# Coma on an isolated ArF contact hole

## Problem

A mask carries one contact hole, a transparent opening in an opaque film. The exposure wavelength is $\lambda=$ 193 nm and the image-side numerical aperture is $\mathrm{NA}=$ 0.75. The wavefront error is pure Zernike coma,

$$W=A\,\lambda\,R_3^1(\rho)\cos\theta,\qquad R_3^1(\rho)=3\rho^3-2\rho,\qquad A=\text{0.03}.$$

Premises: the image is in focus, the field is scalar, a single plane wave illuminates the mask at normal incidence, and the hole is so small that its spectrum is constant over the uniformly transmitting pupil.

1. Find the image amplitude to first order in $A$.
2. Does the central peak move at this order?
3. Find the radius of the first bright Airy ring and the intensity difference between its two ends on the coma axis. Intensities are relative to the aberration-free peak.

## Solution in margin comments

**Which way do the coordinates point?** The time factor is $e^{-i\omega t}$. The pupil point $(\rho,\theta)$ labels the plane wave with transverse wavevector $(2\pi\mathrm{NA}/\lambda)\,\rho\,(\cos\theta,\sin\theta)$, and the aberration multiplies that wave by $e^{i2\pi W/\lambda}$. At the image point $(r,\psi)$, with

$$v=\frac{2\pi\,\mathrm{NA}\,r}{\lambda},\qquad \alpha=2\pi A,$$

the amplitude is

$$U=\frac1\pi\int_0^1\!\!\int_0^{2\pi}e^{i\alpha R_3^1(\rho)\cos\theta}\,e^{iv\rho\cos(\theta-\psi)}\,\rho\,d\theta\,d\rho .$$

The prefactor makes $U=1$ at $v=0$ without aberration. Here $\alpha=$ 0.188 rad.

**Where does the angle go?** Expand the first exponential as $1+i\alpha R_3^1\cos\theta$. The Jacobi–Anger expansion gives, for integer $m\ge0$,

$$\int_0^{2\pi}\cos m\theta\;e^{iz\cos(\theta-\psi)}\,d\theta=2\pi i^m J_m(z)\cos m\psi .$$

What remains is a radial integral of $R_n^m(\rho)J_m(v\rho)\rho$, here with $n=3$, $m=1$.

**Why does one Bessel function survive?** Let $p=(n-m)/2$, $q=(n+m)/2$ and $t=\rho^2$. The Rodrigues form of the radial polynomial is

$$R_n^m=\frac{t^{-m/2}}{p!}\frac{d^p}{dt^p}\left[t^q(t-1)^p\right].$$

Insert the power series of $J_m(v\rho)$, which converges uniformly on $0\le\rho\le1$, and integrate term by term. Each term needs the moment

$$M_s=\int_0^1R_n^m\,\rho^{2s+m}\,\rho\,d\rho=\frac{1}{2\,p!}\int_0^1t^s\frac{d^p}{dt^p}\left[t^q(t-1)^p\right]dt .$$

Integrate by parts $p$ times. The boundary terms vanish: a factor $t-1$ survives at $t=1$, and a positive power of $t$ survives at $t=0$. For $s<p$ the derivative of $t^s$ is zero, so $M_s=0$. For $s\ge p$ a beta integral remains, and its sign cancels the $(-1)^p$ from the integrations by parts:

$$M_s=\frac{s!\,(s+m)!}{2\,(s-p)!\,(s+q+1)!}.$$

The numerator cancels the factorials in the series of $J_m$. With $s=p+j$,

$$\int_0^1R_n^mJ_m(v\rho)\rho\,d\rho=\frac{(-1)^p}{2}\sum_{j=0}^{\infty}\frac{(-1)^j(v/2)^{2j+n}}{j!\,(j+n+1)!}=(-1)^{(n-m)/2}\,\frac{J_{n+1}(v)}{v}.$$

**Why is the coma term real, with prefactor $+2\alpha$?** Three factors meet: $i$ from the phase expansion, $i^1$ from the angle and $(-1)^1$ from the radius. Their product is $+1$. The unaberrated part is the case $n=m=0$, so

$$U\simeq\frac{2J_1(v)}{v}+2\alpha\cos\psi\,\frac{J_4(v)}{v}.$$

This answers part 1.

**Does the peak move?** Near the centre $J_4(v)/v\simeq v^3/(2^4\,4!)$, which has zero slope at $v=0$. The Airy term has its maximum there. To first order in $\alpha$ the peak therefore stays at $r=0$, which answers part 2.

**Where is the ring?** Since $d(J_1/v)/dv=-J_2/v$, the first ring lies at the first positive zero of $J_2$, $v_1=$ 5.136. Its radius is

$$r_1=\frac{v_1\lambda}{2\pi\,\mathrm{NA}}=\frac{\text{5.136}\times\text{193}\ \text{nm}}{2\pi\times\text{0.75}}=\text{210}\ \text{nm}.$$

**May one square a first-order amplitude?** On the coma axis the angular integral can be done without expansion:

$$U_\pm=2\int_0^1J_0\!\left(\alpha R_3^1(\rho)\pm v\rho\right)\rho\,d\rho,$$

with $+$ for $\psi=0$ and $-$ for $\psi=\pi$. Because $J_0$ is even, changing sides equals changing the sign of $\alpha$. The difference $\Delta I=U_+^2-U_-^2$ is thus odd in $\alpha$: second-order terms cancel, and the first-order amplitude suffices up to $\alpha^3$.

At $J_2(v_1)=0$ the Bessel recurrences give $J_3=-J_1$ and $J_4=-6J_1/v_1$. With the unaberrated ring intensity $I_0=(2J_1(v_1)/v_1)^2=$ 0.0175,

$$\Delta I\simeq4\alpha\,\frac{J_4(v_1)}{J_1(v_1)}\,I_0=-\frac{24\,\alpha}{v_1}\,I_0=\text{−0.0154}.$$

**Does the unexpanded integral agree?** It gives $U_+^2=$ 0.0105 at $\psi=0$ and $U_-^2=$ 0.0258 at $\psi=\pi$, hence $\Delta I=$ −0.0153. The first-order value differs from this by 0.79 percent.

**Answer to part 3.** The ring radius is 210 nm and $\Delta I=$ −0.0154 to first order. For positive $A$ the ring is brighter at $\psi=\pi$; reversing the sign of $A$ moves the bright side to $\psi=0$.

At the ring radius $r_1$ the curve for $\psi=\pi$ lies above the aberration-free one, and the curve for $\psi=0$ lies below it. The two coma curves show the intensity from the unexpanded integral along the two halves of the coma axis, for $A=$ 0.03, $\lambda=$ 193 nm and $\mathrm{NA}=$ 0.75.

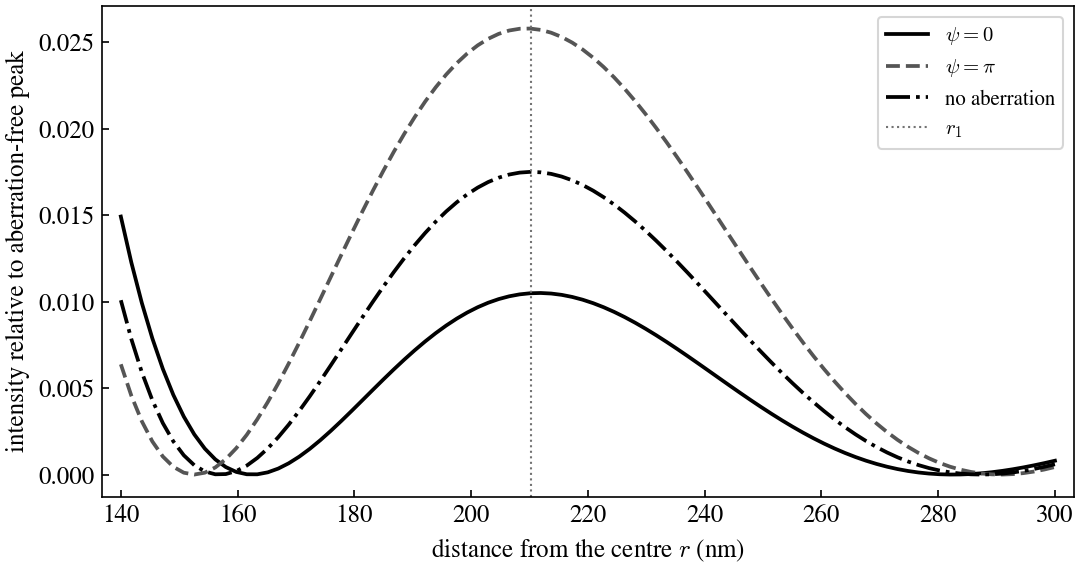

